# Soret steady state and its approach in a flat cell

A salt solution lies between two parallel plates held at different temperatures. This guide derives the composition profile that finally stops the salt flux, and the time the solution takes to form it. It treats a Soret coefficient that changes sign inside the cell as well as one that does not. Pause at each **Predict** and write down your answer before reading on.

## 1. Premises and conventions

The plates are at $z=0$ and $z=h$. The mass fraction of salt is $w$, with $0<w<1$, and the mass density of the solution is $\rho$. The premises are:

1. All fields depend on $z$ and $t$ alone, and the liquid does not move parallel to the plates.
2. $\rho$ and the salt diffusion coefficient $D$ are constants.
3. The plates are fixed and let neither salt nor water through.
4. The solution is locally electroneutral and carries no electric current. For a 1:1 salt, cations and anions then have equal concentrations and equal fluxes, so the salt counts as one component.
5. From $t=0$ on, the temperature profile is fixed and linear:
$$T(z)=T_m+\Delta T\left(\frac{z}{h}-\frac12\right),\qquad \Delta T=T(h)-T(0)>0 .$$
6. At $t=0$ the composition is uniform, $w=w_0$.

The salt flux relative to the centre-of-mass velocity is
$$j=-\rho D\,\frac{\partial w}{\partial z}-\rho D_T\,w(1-w)\,\frac{dT}{dz}.$$
This defines the thermal diffusion coefficient $D_T$. The Soret coefficient is $S_T=D_T/D$. With this sign convention, $S_T>0$ means that the thermal part of the flux points towards the cold plate.

Near an inversion temperature $S_T$ varies with temperature, so take it linear across the cell:
$$S_T(T)=S_m+s\,(T-T_m),\qquad S_m=S_T(T_m).$$
A constant Soret coefficient is the case $s=0$. If $S_T$ vanishes at the inversion temperature $T_0$, then $S_m=s(T_m-T_0)$.

**Predict:** does the liquid as a whole drift along $z$ while the salt separates?

It does not. For constant $\rho$, total mass conservation reads $\partial v/\partial z=0$, where $v$ is the centre-of-mass velocity. No mass crosses a plate, so $v=0$ there and hence everywhere. The flux $j$ is therefore the whole salt flux in the frame of the cell, and
$$\rho\,\frac{\partial w}{\partial t}=-\frac{\partial j}{\partial z},\qquad j=0\ \text{ at } z=0,h. \tag{1}$$
Integrating (1) over the cell shows that the mean of $w$ stays equal to $w_0$.

## 2. The steady state

**Predict:** in the steady state, is $j$ zero at the plates alone, or throughout the cell?

With $\partial w/\partial t=0$, equation (1) makes $j$ independent of $z$. It vanishes at the plates, so it vanishes throughout. Dividing the flux law by $-\rho D$ gives
$$\frac{dw}{dz}=-S_T\,w(1-w)\,\frac{dT}{dz}.$$
Since $dT/dz=\Delta T/h$ is not zero, $T$ can replace $z$ as the variable. Moreover,
$$\frac{d}{dw}\ln\frac{w}{1-w}=\frac1w+\frac1{1-w}=\frac1{w(1-w)},$$
and the steady state obeys
$$\boxed{\frac{d}{dT}\ln\frac{w}{1-w}=-S_T(T).} \tag{2}$$

Integrate (2) from the cold plate to the hot plate. The term $s(T-T_m)$ is odd about the mean temperature and integrates to zero. Hence
$$\left[\ln\frac{w}{1-w}\right]_{z=0}^{z=h}=-S_m\,\Delta T. \tag{3}$$

**Predict:** what does (3) say when the mean temperature equals the inversion temperature?

Then $S_m=0$ and the two plates have equal compositions. This does not make the profile uniform: by (2), $w$ still changes with $T$ wherever $S_T\neq0$. The next section finds its shape.

## 3. Small separations

Insert the flux law into (1):
$$\frac{\partial w}{\partial t}=D\,\frac{\partial}{\partial z}\left[\frac{\partial w}{\partial z}+w(1-w)\,S_T\,\frac{\Delta T}{h}\right].$$
Treat $S_m$ and $s$ as small quantities of the same order and keep first-order terms. When both are zero, the uniform start persists, so $w-w_0$ is itself of first order.

**Predict:** which value of $w(1-w)$ belongs in the bracket?

This factor multiplies $S_T$, which is already of first order. Its zeroth-order value therefore suffices:
$$q=w_0(1-w_0).$$
The linearised equation and its wall condition are
$$\frac{\partial w}{\partial t}=D\,\frac{\partial}{\partial z}\left[\frac{\partial w}{\partial z}+q\,S_T\,\frac{\Delta T}{h}\right],\qquad \left[\dots\right]=0\ \text{ at } z=0,h. \tag{4}$$

Let $x=z/h$ and $y=x-\tfrac12$. Then $T-T_m=\Delta T\,y$, and the steady state of (4) satisfies
$$\frac{dw_\infty}{dy}=-q\,\Delta T\,(S_m+s\,\Delta T\,y).$$
Define two amplitudes,
$$A=q\,S_m\,\Delta T,\qquad B=\tfrac12\,q\,s\,(\Delta T)^2 .$$
Integration gives $w_\infty=\text{const}-Ay-By^2$. Over the cell $y$ has mean 0 and $y^2$ has mean $1/12$. The conserved mean $w_0$ thus fixes the constant:
$$w_\infty=w_0-A\,y-B\left(y^2-\frac1{12}\right). \tag{5}$$

The difference between the plates comes from the odd term:
$$\boxed{\Delta w_\infty=w_\infty(h)-w_\infty(0)=-S_m\,w_0(1-w_0)\,\Delta T.} \tag{6}$$
The even term cancels in this difference. It appears in the excess of the midplane over the average of the plates:
$$b_\infty=w_\infty\!\left(\tfrac h2\right)-\tfrac12\left[w_\infty(0)+w_\infty(h)\right]=\frac B4=\frac{q\,s\,(\Delta T)^2}{8}. \tag{7}$$

**Predict:** for $s>0$ and $T_m=T_0$, is the middle enriched or depleted in salt?

It is enriched, since $b_\infty>0$. On the hot side $S_T>0$ drives salt towards the cold, which is towards the middle. On the cold side $S_T<0$ drives it towards the hot, which is again towards the middle.

### A bound on the linearisation

Equation (3) holds without linearisation, so it can test (6). Write $L=\ln[w/(1-w)]$, for which $dw/dL=w(1-w)$. The mean value theorem turns (3) into
$$w(h)-w(0)=-w_*(1-w_*)\,S_m\,\Delta T$$
for some $w_*$ between the two plate values. The total variation of $L$ across the cell is, by (2),
$$V=\int_{T(0)}^{T(h)}|S_T|\,dT .$$
The continuous profile takes its mean value $w_0$ somewhere in the cell, and it also takes the value $w_*$. Their values of $L$ therefore differ by at most $V$. Because
$$\frac{d\ln[w(1-w)]}{dL}=1-2w$$
has magnitude below 1, the ratio $w_*(1-w_*)/q$ lies between $e^{-V}$ and $e^{V}$. The same bounds hold for the ratio of the unlinearised steady plate difference to (6), when $S_m\neq0$.

## 4. The approach to the steady state

Set $u=w-w_\infty$. Subtracting the steady equation from (4) removes the Soret term, because that term does not depend on $w$:
$$\frac{\partial u}{\partial t}=D\,\frac{\partial^2u}{\partial z^2},\qquad \frac{\partial u}{\partial z}=0\ \text{ at } z=0,h. \tag{8}$$

**Predict:** which functions of $z$ decay without changing shape?

Try $u=Z(z)e^{-\lambda t}$, which requires $DZ''=-\lambda Z$ with $Z'=0$ at both plates. Multiply by $Z$ and integrate by parts:
$$\lambda\int_0^hZ^2\,dz=D\int_0^h(Z')^2\,dz\ge0 .$$
So $\lambda=Dk^2$ with $k\ge0$. The condition at $z=0$ selects $Z=\cos kz$, and the one at $z=h$ requires $k\sin kh=0$. Hence
$$k=\frac{n\pi}{h},\qquad \lambda_n=\frac{n^2}{\tau},\qquad \boxed{\tau=\frac{h^2}{\pi^2D}},\qquad n=0,1,2,\dots$$

The initial deviation follows from (5):
$$u(z,0)=w_0-w_\infty=A\,y+B\left(y^2-\frac1{12}\right).$$
Its mean is zero, so the $n=0$ mode is absent. For $n\ge1$ the cosine coefficients are
$$a_n=2\int_0^1u(z,0)\cos(n\pi x)\,dx .$$

**Predict:** which part of $u(z,0)$ feeds the odd modes, and which the even modes?

About the midplane, $\cos(n\pi x)$ is odd for odd $n$ and even for even $n$. The linear part therefore feeds odd $n$, and the quadratic part feeds even $n$. Integration by parts supplies the sizes. For the linear part the boundary term vanishes, because $\sin n\pi=0$:
$$\int_0^1y\cos(n\pi x)\,dx=-\frac1{n\pi}\int_0^1\sin(n\pi x)\,dx=\frac{(-1)^n-1}{n^2\pi^2}.$$
For the quadratic part,
$$\int_0^1y^2\cos(n\pi x)\,dx=-\frac2{n\pi}\int_0^1y\sin(n\pi x)\,dx=\frac{1+(-1)^n}{n^2\pi^2},$$
where the last step uses
$$\int_0^1y\sin(n\pi x)\,dx=-\left[\frac{y\cos(n\pi x)}{n\pi}\right]_0^1=-\frac{1+(-1)^n}{2n\pi}.$$
The constant $-1/12$ contributes nothing for $n\ge1$. Therefore
$$a_n=-\frac{4A}{n^2\pi^2}\ (n\text{ odd}),\qquad a_n=\frac{4B}{n^2\pi^2}\ (n\text{ even}), \tag{9}$$
$$w(z,t)=w_\infty(z)+\sum_{n=1}^{\infty}a_n\cos\frac{n\pi z}{h}\,e^{-n^2t/\tau}. \tag{10}$$

The even, periodic extension of $u(z,0)$ is continuous and piecewise smooth, so its cosine series converges to it at every point, plates included. The solution is unique: the difference $g$ of two solutions obeys (8) and starts from zero, while
$$\frac{d}{dt}\int_0^hg^2\,dz=-2D\int_0^h\left(\frac{\partial g}{\partial z}\right)^2dz\le0$$
keeps it zero.

## 5. Two signals and two clocks

**Predict:** which modes contribute to the composition difference between the plates?

In that difference, mode $n$ carries the factor $\cos n\pi-1$. This is $-2$ for odd $n$ and 0 for even $n$. With (9),
$$\Delta w(t)=-A\,F\!\left(\frac t\tau\right),\qquad F(\theta)=1-\frac8{\pi^2}\sum_{m=1,3,5,\dots}\frac{e^{-m^2\theta}}{m^2}. \tag{11}$$
The sum $\sum_{m\ \text{odd}}1/m^2=\pi^2/8$ gives $F(0)=0$, as the uniform start demands. For large $\theta$, $F$ tends to 1 and (6) returns.

For the midplane excess, mode $n$ carries the factor $\cos(n\pi/2)-\tfrac12(1+\cos n\pi)$. It vanishes for odd $n$. For $n=2m$ it equals $(-1)^m-1$, which is $-2$ for odd $m$ and 0 for even $m$. Since $a_{2m}=B/(m^2\pi^2)$,
$$b(t)=\frac B4-\frac{2B}{\pi^2}\sum_{m=1,3,5,\dots}\frac{e^{-4m^2t/\tau}}{m^2}=\frac B4\,F\!\left(\frac{4t}\tau\right). \tag{12}$$

Both signals follow the same function $F$, but the midplane excess runs on a clock four times as fast. The slowest time constant present in the profile is therefore:

- $\tau=h^2/(\pi^2D)$ if $S_m\ne0$, because then $a_1\neq0$;
- $\tau/4=h^2/(4\pi^2D)$ if $S_m=0$ and $s\neq0$, because then all odd modes are absent and $a_2\neq0$.

**Predict:** if the mean temperature is moved from just below $T_0$ to just above it, what happens to the plate difference?

With $s>0$, $S_m=s(T_m-T_0)$ changes from negative to positive. By (6), the salt-rich plate changes from the hot one to the cold one. The midplane excess (7) does not depend on $T_m$ and keeps its sign.

## 6. Numerical illustration: half-molar aqueous NaCl

Consider a model of half-molar aqueous NaCl, with salt concentration $c_0=$ 500 mol/m³ and formula mass 58.44 amu. The cell has $h=$ 1 mm and $\Delta T=$ 10 K. The model uses these assumed parameters:

- density $\rho=$ 1020 kg/m³;
- diffusion coefficient $D=$ 1.5 × 10⁻⁹ m²/s;
- inversion temperature $T_0=$ 285 K;
- slope $s=$ 10⁻⁴ K⁻².

The results below belong to this model.

The mass fraction is the salt mass per volume divided by the density. With $m$ the formula mass and $N_A$ the Avogadro constant,
$$w_0=\frac{c_0N_Am}{\rho}.$$
This gives $w_0=$ 0.02865 and $q=w_0(1-w_0)=$ 0.02783.

**Predict:** compare three runs, with mean temperatures below, at and above $T_0$. Which run has the shortest slowest time constant?

| $T_m$ (K) | $S_m$ (K⁻¹) | $\Delta w_\infty$ | Slowest time constant (s) |
|---|---|---|---|
| 280 | −5.00 × 10⁻⁴ | 1.39 × 10⁻⁴ | 67.5 |
| 285 | 0 | 0 | 16.9 |
| 290 | 5.00 × 10⁻⁴ | −1.39 × 10⁻⁴ | 67.5 |

The run centred on $T_0$ has the shortest, since its odd modes are absent. In the coldest run the hot plate becomes richer in salt; in the warmest run the cold plate does. All three runs have the same steady midplane excess, $b_\infty=$ 3.48 × 10⁻⁵.

The salt-rich plate switches from the hot one to the cold one between the coldest and the warmest run, while in the run centred on $T_0$ the salt gathers in the middle and leaves both plates equally depleted. The curves are the steady profiles (5) of the three runs, drawn as deviations from $w_0$, with $\Delta T=$ 10 K, $s=$ 10⁻⁴ K⁻² and $w_0=$ 0.02865 held fixed.

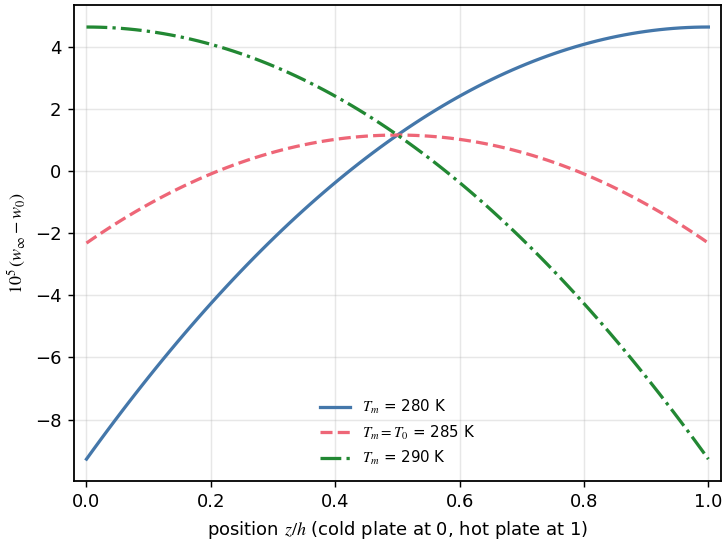

At time $t=\tau$ the warmest run has completed the fraction $F(1)=$ 0.702 of its plate difference, which then equals −9.76 × 10⁻⁵. Its midplane excess has completed the fraction $F(4)=$ 0.985.

The bound of Section 3 checks the linearisation. In the warmest run the cold plate sits at $T_0$, so $S_T$ does not change sign in the cell and $V=S_m\Delta T=$ 0.00500. The unlinearised steady plate difference therefore equals the tabulated value times a factor between 0.9950 and 1.005. The coldest run, with its hot plate at $T_0$, has the same $V$ and the same bounds. In the centred run, (3) gives zero plate difference without linearisation.